Dear colleague,

Here is the derivation you can use for the B band of wurtzite CdSe: how the constant A7 makes the Γ7 valence bands split linearly in the in-plane wave vector, why Γ9 does not follow them, and where the band maximum goes.

1. PREMISES AND CONVENTIONS

The z axis is the c axis, and kz = 0 throughout. I write k± = kx ± i ky and kt² = kx² + ky². Energies are electron energies, so a hole band curves downward.

The valence states at Γ are built from three real orbital functions X, Y, Z, each with spin ↑ or ↓. I use

|1⟩ = −(X + iY)/√2,  |0⟩ = Z,  |−1⟩ = (X − iY)/√2.

L is the orbital angular momentum (L = 1, in units of ħ) in this basis, and σ are the Pauli matrices of the spin. At k = 0 the Hamiltonian is

H0 = Δ1 Lz² + Δ2 Lz σz + Δ3 (Lx σx + Ly σy),

with Δ3 ≠ 0. The terms that depend on k are taken to be independent of spin, and they are kept up to second order.

Consider the linear terms. Under rotations about c, (X, Y) and (kx, ky) are vectors and Z is a scalar. The sixfold axis forbids a linear term within the X, Y block or in the Z, Z element. The vertical mirror planes leave one form for the rest: ⟨X|H|Z⟩ proportional to kx and ⟨Y|H|Z⟩ to ky, with the same factor. Time reversal without spin requires H(−k) = H(k)* for real orbitals, so that factor is imaginary. I define A7 by

⟨X|H|Z⟩ = i√2 A7 kx,  ⟨Y|H|Z⟩ = i√2 A7 ky,  A7 real.

The √2 matters. With it, A7 kt is the magnitude of the element between (X ± iY)/√2 and Z, not of the one between X and Z. Inserting the definitions of |±1⟩ gives

⟨1|H|0⟩ = −(1/√2)(i√2 A7)(kx − i ky) = −i A7 k−,
⟨−1|H|0⟩ = (1/√2)(i√2 A7)(kx + i ky) = i A7 k+,

and, by Hermitian conjugation, ⟨0|H|1⟩ = i A7 k+ and ⟨0|H|−1⟩ = −i A7 k−. I call this linear part H1.

The quadratic terms allowed by the same symmetries are −p kt² for |1⟩ and |−1⟩, −q kt² for |0⟩, and ⟨−1|H|1⟩ = N k+² with its conjugate; p, q and N are real.

2. THE LEVELS AT Γ

The states |1↑⟩ and |−1↓⟩ are not coupled to anything by H0. They form the Γ9 level,

E1 = Δ1 + Δ2.

The other four states form two pairs, (|1↓⟩, |0↑⟩) and (|−1↑⟩, |0↓⟩). In each pair H0 is the same matrix: diagonal elements Δ1 − Δ2 and 0, off-diagonal element √2 Δ3. Its eigenvalues are the two Γ7 levels,

E2,3 = (Δ1 − Δ2)/2 ± √[(Δ1 − Δ2)²/4 + 2Δ3²],

with the plus sign for E2. I assume E1 differs from both. Let (a, b) be the real normalised eigenvector for E2; then (−b, a) belongs to E3. Writing the matrix as the sum of eigenvalue times projector, its off-diagonal element is ab E2 − ab E3. Hence

ab = √2 Δ3/(E2 − E3).

The difference of the diagonal elements gives, in the same way, a² − b² = (Δ1 − Δ2)/(E2 − E3).

The doublet at E2 is therefore

U = a|1↓⟩ + b|0↑⟩,  D = a|−1↑⟩ + b|0↓⟩.

3. THE LINEAR SPLITTING

Now project H1 on U and D. It conserves spin and changes the orbital index by one, so ⟨U|H1|U⟩ = ⟨D|H1|D⟩ = 0. The off-diagonal element has one contribution from each spin:

⟨D|H1|U⟩ = ab⟨−1|H|0⟩ + ab⟨0|H|1⟩ = i ab A7 k+ + i ab A7 k+ = 2i ab A7 k+.

The two contributions add. With s the Pauli matrices in the basis (U, D), the projected Hamiltonian is

H = α (kx sy − ky sx),  α = 2ab A7.

Its square is α² kt², so the energies are ±|α| kt with

|α| = 2|ab A7| = 2√2 |Δ3 A7|/(E2 − E3).

The gap between the two branches is 2|α| kt. Both ingredients are needed: the splitting vanishes if either A7 or Δ3 does.

For the level E3, replace (a, b) by (−b, a). The product ab changes sign, and so does α. The pair of energies ±|α| kt is the same; what reverses is the spin direction. Projecting the real spin gives σx → b² sx and σy → b² sy in the E2 doublet, and the same with a² in the E3 doublet. Both factors are positive. The branch with energy +αkt has s along the in-plane vector ẑ × k/kt. At a given k, the upper branches of the two Γ7 bands thus carry opposite in-plane spins.

4. THE QUADRATIC TERM

All terms kept are unchanged by a joint rotation of k, orbitals and spin about c. U and D have total angular momentum +1/2 and −1/2, so ⟨D|H|U⟩ must be k+ times a function of kt². It has no quadratic part. The diagonal elements depend on kt² alone, and time reversal makes them equal. To second order the whole quadratic effect is one common curvature.

The direct part is −(a²p + b²q) kt²; N drops out because |1↓⟩ and |−1↑⟩ have opposite spins. H1 also acts in second order. It couples D to |−1↓⟩ with magnitude |b A7| kt, and to the partner of U in the E3 doublet with magnitude |(a² − b²) A7| kt. Dividing the squares by E2 − E1 and E2 − E3 and adding the direct part, I get

ħ²/(2m⊥) = a²p + b²q + A7² [b²/(E1 − E2) − (a² − b²)²/(E2 − E3)].

This defines the in-plane hole mass m⊥, taken positive below. Through order kt²,

E(kt) = E2 − ħ²kt²/(2m⊥) ± |α| kt.

5. WHY Γ9 STARTS AT THE CUBE

The Γ9 states |1↑⟩ and |−1↓⟩ have total angular momentum +3/2 and −3/2. By the same rotation argument their mutual element is k+³ times a function of kt², while time reversal keeps their diagonal elements equal. No linear or quadratic splitting can appear.

The cubic coefficient follows from perturbation theory. Put 𝒟 = (E1 − E2)(E1 − E3). Inverting E1 − H0 within a Γ7 pair gives 2Δ2/𝒟 for the diagonal element of |0⟩ and √2Δ3/𝒟 for the off-diagonal element.

Two kinds of path lead from |1↑⟩ to |−1↓⟩. One uses N once and H1 once, in either order, and gives 2i√2 Δ3 N A7 k+³/𝒟. The other uses H1 three times. Its outer steps give (i A7 k+)², and its middle step gives 2i A7 k+ times (2Δ2/𝒟)(√2Δ3/𝒟). The remaining third-order terms contain the first-order block within the Γ9 doublet, which is zero. The sum is

⟨−1↓|H|1↑⟩ = 2i√2 Δ3 A7 k+³ [N/𝒟 − 2Δ2A7²/𝒟²],

and Γ9 splits by plus and minus the magnitude of this element, proportional to kt³.

6. THE RING

Return to the Γ7 band at E2, with α ≠ 0. Its upper branch is

E+(kt) = E2 + |α| kt − ħ²kt²/(2m⊥).

The slope at kt = 0 is +|α| in every direction, so Γ is no longer the maximum. Setting the derivative |α| − ħ²kt/m⊥ to zero gives

k0 = m⊥|α|/ħ².

The second derivative is −ħ²/m⊥, which is negative, so this is a maximum. Since E+ does not depend on the direction of k in the plane, the maximum is a ring of radius k0. Its height above the Γ level is

E+(k0) − E2 = m⊥α²/ħ² − m⊥α²/(2ħ²) = m⊥α²/(2ħ²).

At the same radius the lower branch lies 2|α|k0 below the upper one, which is four times this height.

7. NUMBERS FOR A MODEL OF THE CdSe B BAND

For the band parameters I use a model with assumed values: Δ1 = 40 meV, Δ2 = 140 meV, Δ3 = 140 meV, A7 = 100 meV Å and m⊥ = 0.5 electron masses. The energies below are the model's.

The levels are E1 = 180 meV, E2 = 154 meV and E3 = −254 meV. Γ9 is on top, so the B band is the Γ7 band at E2, and the formulas apply to it as they stand:

|α| = 97.0 meV Å,
k0 = 0.0636 nm⁻¹,
height of the ring above Γ = 0.308 meV,
gap between the branches at k0 = 1.23 meV.

To check the expansion, I diagonalised the full six-band matrix with N = 0 and p = q, choosing p so that the formula of section 4 returns the assumed m⊥. With k along the in-plane unit vector (0.6, 0.8), a parabola through the energies of the upper B branch at k0 and at (1 ± 0.1) k0 has its maximum at 0.0635 nm⁻¹, and the branch at k0 lies 0.308 meV above E2. Both agree with the formulas to better than 1 percent.

The two branches of the B band meet at Γ, and the upper one rises to a maximum at k0 on either side, while the lower one falls from Γ in both directions. The curves are the energies E(kt) of section 4, measured from E2 and drawn along a straight line through Γ in the plane, with |α| = 97.0 meV Å and m⊥ = 0.5 electron masses. Turning this section about the c axis makes the two maxima into the ring.

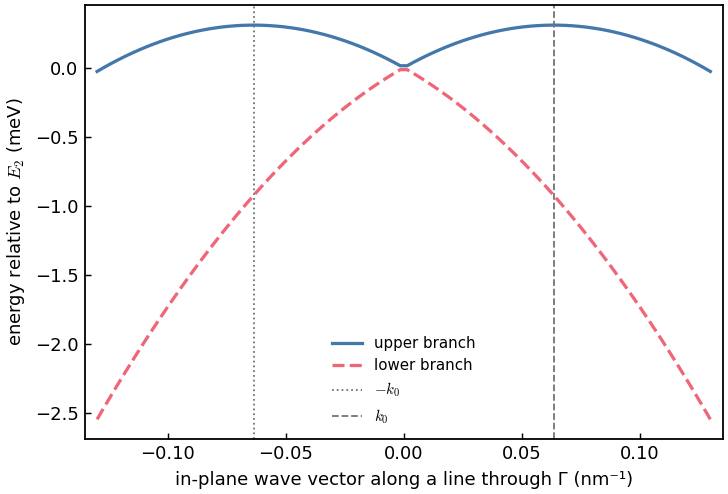

To place the ring in the Brillouin zone of CdSe, take the compiled lattice constant a = 4.2985 Å (PVEducation). The nearest in-plane zone boundary is at 2π/(√3 a) = 8.44 nm⁻¹. The model's ring radius is 0.75 percent of that distance.